A wrong route to the fine structure of V³⁺ 3d² ³F, and Hund's third rule

The attempt worked below is wrong. It takes the term constant A = ζ/(2S), which belongs to the maximum-spin terms with L > 0 of a single open subshell that is less than half filled, and applies it to a maximum-spin term with two open subshells. The spin–orbit parameter obtained in this way then misplaces the levels of the term 3d² ³F.

Premises and problem

Angular momenta are measured in units of ħ. Energies are divided by hc and quoted in cm⁻¹. The orbitals of all configurations are taken from one central potential energy U(r), which increases with r. The spin–orbit operator is

H_so = Σᵢ ξ(rᵢ) lᵢ·sᵢ, with ξ(r) = [ħ²/(2mₑ²c²)] (1/r) dU/dr.

The radial average of ξ in the subshell nl is the one-electron parameter ζ of that subshell, and it is positive because dU/dr is positive. The electrostatic repulsion splits each configuration into terms of definite total orbital angular momentum L and total spin S. We treat H_so in first order within each term and leave out the mixing of terms and of configurations.

By the Wigner–Eckart theorem, applied separately to the orbital and spin variables, H_so acts within one term as A L·S, where A is the term constant. Since L·S = (J² − L² − S²)/2, the levels J = |L − S|, …, L + S are shifted by

E(J) = (A/2) [J(J + 1) − L(L + 1) − S(S + 1)].  (1)

Subtraction gives the Landé interval rule,

E(J) − E(J − 1) = A J.  (2)

To find A we use the state with M_L = L and M_S = S, called the top state of the term, in which L·S has the value LS. Write l·s = l_z s_z + (l₊s₋ + l₋s₊)/2. The ladder part changes M_L and M_S, so its expectation value in the top state vanishes. The remaining part is diagonal in the Slater determinants of the configuration. With mᵢ and μᵢ for the orbital and spin projections of electron i,

A L S = ⟨Σᵢ ζᵢ mᵢ μᵢ⟩.  (3)

The brackets denote the average over the determinants in the top state, weighted by the squared moduli of their coefficients. A closed subshell adds zero to the sum, since each m occurs with both signs of μ. Equation (3) fixes A when L and S are both nonzero.

Our model of V³⁺ has two electrons outside closed subshells, with ground configuration 3d² and an excited configuration 3d4p. The parameters of the 3d and 4p subshells are called ζ_d and ζ_p. The following intervals of the 3d4p triplets are made-up readings for this model, so every number drawn from them is the model's and is no measured property of vanadium.

3d4p ³F: E(4) − E(3) = 800 cm⁻¹, E(3) − E(2) = 600 cm⁻¹
3d4p ³D: E(3) − E(2) = 450 cm⁻¹, E(2) − E(1) = 300 cm⁻¹
3d4p ³P: E(2) − E(1) = −100 cm⁻¹, E(1) − E(0) = −50 cm⁻¹

The constants of these three terms are called A_F, A_D and A_P. The Hund term of a configuration is the term of greatest S and, among those, of greatest L. The problem is to find the constant A₀ and the levels of 3d² ³F, the Hund term of the ground configuration.

The wrong attempt

Step 1. The two intervals of 3d4p ³F are in the ratio 4 : 3, as (2) requires, and give A_F = 200 cm⁻¹.

Step 2. This term has the greatest S and the greatest L of its configuration, and both open subshells are less than half filled. Hence A_F = ζ_d/(2S) with S = 1, and ζ_d = 2A_F = 400 cm⁻¹.

Step 3. The 3d orbital is the same in both configurations. The Hund term 3d² ³F also has S = 1, so A₀ = ζ_d/2 = 200 cm⁻¹.

Step 4. By (2), the level J = 2 is lowest, and the levels J = 3 and J = 4 lie 3A₀ and 7A₀ above it. The wrong answer is therefore 600 cm⁻¹ and 1400 cm⁻¹.

The symptom

The answer obeys the interval rule and puts J = 2 lowest. Neither fact tests the size of A₀, because (2) gives the same ratio and the same order for any positive constant.

The error shows when the unused readings are brought in. The formula of Step 2 contains S but not L, and the terms ³D and ³P of 3d4p have the same maximum spin as ³F. If maximum spin were sufficient for the formula, all three terms would return the same ζ_d. Applying (2) and then A = ζ_d/2 gives instead:

from ³F: A_F = 200 cm⁻¹, apparent ζ_d = 400 cm⁻¹
from ³D: A_D = 150 cm⁻¹, apparent ζ_d = 300 cm⁻¹
from ³P: A_P = -50 cm⁻¹, apparent ζ_d = -100 cm⁻¹

One radial integral has received three different values. The last is negative, which contradicts the premise that U increases with r.

A limiting case shows that the value from ³F cannot be rescued by discarding the other two. The top state of 3d4p ³F has a 3d electron with m = 2 and a 4p electron with m = 1, both with spin up. Let ζ_d tend to zero at fixed ζ_p. The right side of (3) tends to ζ_p/2, so this term stays split. The attempt would then report a nonzero ζ_d and a split 3d² ³F term for an ion whose 3d electrons have no spin–orbit coupling. It has credited to the 3d subshell a splitting that comes from the 4p electron.

The faulty line

The fault is the equation A_F = ζ_d/(2S) in Step 2. To pass from (3) to ζ/(2S), one replaces the sum Σ ζᵢmᵢμᵢ by (ζ/2) Σ mᵢ = ζL/2. This takes two factors out of the sum, a common ζ and a common spin projection μ = 1/2. Maximum spin supplies the common μ in 3d4p. It does not supply a common ζ, since the two electrons have different radial functions. Steps 1, 3 and 4 are valid operations, and the last two pass on the wrong input.

The mended derivation

One open subshell. Take N equivalent electrons in a subshell of orbital quantum number l, first with 0 < N < 2l + 1. The greatest M_S is reached with all spins up, and the greatest M_L is then reached by filling m = l, l − 1, …, l − N + 1. The raising operators L₊ and S₊ both annihilate this determinant, because each one-electron raising step either leaves the allowed range of projections or leads to an occupied spin orbital. The single determinant is therefore the top state of the Hund term, with

S = N/2, L = N(2l + 1 − N)/2.

All the electrons share one ζ and have μ = 1/2. Equation (3) becomes A L S = ζL/2, so

A = +ζ/(2S) for 0 < N < 2l + 1.  (4)

For 2l + 1 < N < 4l + 2, the determinant has 2l + 1 electrons with spin up, whose values of m add to zero. The remaining n = N − (2l + 1) electrons have spin down and fill m = l, l − 1, …, l − n + 1. Now S = (2l + 1 − n)/2 and L = n(2l + 1 − n)/2. The spin-down electrons carry the whole of M_L, so A L S = −ζL/2 and

A = −ζ/(2S) for 2l + 1 < N < 4l + 2.  (5)

Since ζ is positive, (2) and (4) make the energy rise with J in a subshell that is less than half filled, and the lowest level has J = |L − S|. By (2) and (5), the energy falls with J in a subshell that is more than half filled, and the lowest level has J = L + S. This is Hund's third rule. At N = 2l + 1 the Hund term has L = 0 and consists of the single level J = S.

Equations (4) and (5) extend to the other maximum-spin terms of the same subshell that have L > 0. Their top states may contain several determinants, but each determinant has the spin arrangement just described and M_L = L. Each thus contributes the same value, +ζL/2 or −ζL/2, to the average in (3). The premises of (4) and (5) are therefore one open subshell, maximum spin, nonzero L, and first order in H_so within the term.

The term 3d² ³F meets these premises. Its top state has m = 2 and m = 1 with both spins up, so 3A₀ = ζ_d(2 + 1)/2 and

A₀ = ζ_d/2.  (6)

Two open subshells. In the top state of any 3d4p triplet both spins are up, and (3) reads

A L = (ζ_d ⟨m_d⟩ + ζ_p ⟨m_p⟩)/2.

The subshells differ, so the Pauli principle excludes no pair of projections, and the two orbital momenta l_d = 2 and l_p = 1 couple by the ordinary addition rule. The projection theorem gives ⟨m_d⟩ = gL and ⟨m_p⟩ = (1 − g)L, where

g = [L(L + 1) + l_d(l_d + 1) − l_p(l_p + 1)]/[2L(L + 1)] = 1/2 + 2/[L(L + 1)].

Hence A = [gζ_d + (1 − g)ζ_p]/2. For L = 3, 2 and 1 the weight g is 2/3, 5/6 and 3/2, and

A_F = ζ_d/3 + ζ_p/6,
A_D = 5ζ_d/12 + ζ_p/12,  (7)
A_P = 3ζ_d/4 − ζ_p/4.

For ζ_p = ζ_d all three reduce to ζ_d/2, as the restored common factor requires. In ³P the weight 1 − g is negative, so this term is inverted when ζ_p > 3ζ_d, although both subshells are less than half filled.

The first two equations of (7) determine the two parameters:

ζ_d = 4A_D − 2A_F = 200 cm⁻¹,
ζ_p = 10A_F − 8A_D = 800 cm⁻¹.

The third equation then predicts A_P = 5A_D − 4A_F = -50 cm⁻¹, in agreement with the ³P readings, which were not used in the solution. Two positive parameters now account for all six intervals, and the symptom is gone.

The three 3d4p constants of (7) are compared in the figure with the single-subshell value A₀ = ζ_d/2, as ζ_p varies at fixed ζ_d = 200 cm⁻¹. The lines meet that value only at ζ_p = ζ_d, the one case in which Step 2 would give the right number, and A_P changes sign at ζ_p = 3ζ_d. The points are the constants from the made-up readings, placed at ζ_p = 800 cm⁻¹, where A_F is twice A₀ and ³P is inverted.

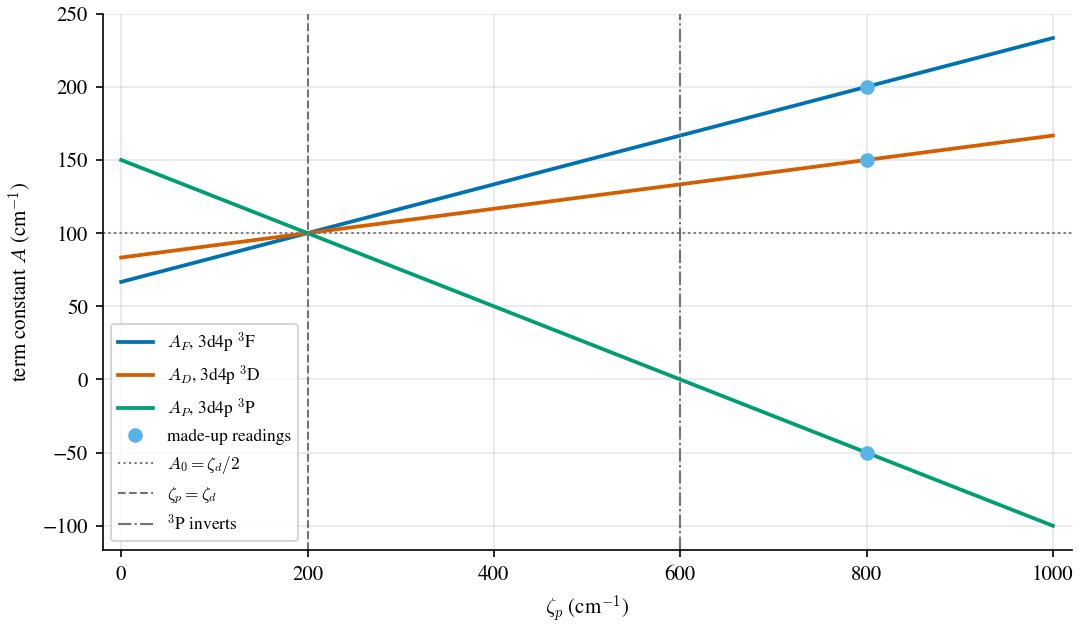

Low-spin terms. Within a single subshell ζ is common, but below maximum spin the spin arrangement used for (4) is lost. Take the d³ determinant with m = 2 occupied by both spins and m = 1 occupied with spin up. It has M_L = 5 and M_S = 1/2 and is annihilated by L₊ and S₊, so it is the top state of ²H. The paired electrons contribute 4 to M_L and cancel in (3), which leaves

(5/2) A = ζ(1 − 1 + 1/2), or A = ζ/5.

Formula (4) with S = 1/2 would give A = ζ, five times too large. In 3d² itself the low-spin terms are singlets. For them (4) would divide by zero, whereas (1) gives a single level J = L with no first-order shift.

The size of the error

With the mended ζ_d, equation (6) gives A₀ = 100 cm⁻¹. By (1), the levels J = 2, 3 and 4 of 3d² ³F are shifted by −4A₀, −A₀ and +3A₀. The lowest has J = |L − S| = 2, as Hund's third rule states for two electrons in a d subshell. The two calculations compare as follows.

ζ_d: wrong 400 cm⁻¹, mended 200 cm⁻¹
A₀: wrong 200 cm⁻¹, mended 100 cm⁻¹
E(3) − E(2): wrong 600 cm⁻¹, mended 300 cm⁻¹
E(4) − E(2): wrong 1400 cm⁻¹, mended 700 cm⁻¹

By (7), the quantity that Step 2 took for ζ_d is the weighted mean 2A_F = (2ζ_d + ζ_p)/3. This mean is positive, so the attempt keeps the right order of levels. It multiplies every interval of 3d² ³F by the same factor, with the relative error

(2A_F − ζ_d)/ζ_d = (ζ_p − ζ_d)/(3ζ_d).

For the model ion the relative error is 100 percent. The attempt doubles both intervals and overstates the full width of the term by 7(ζ_p − ζ_d)/6 = 700 cm⁻¹.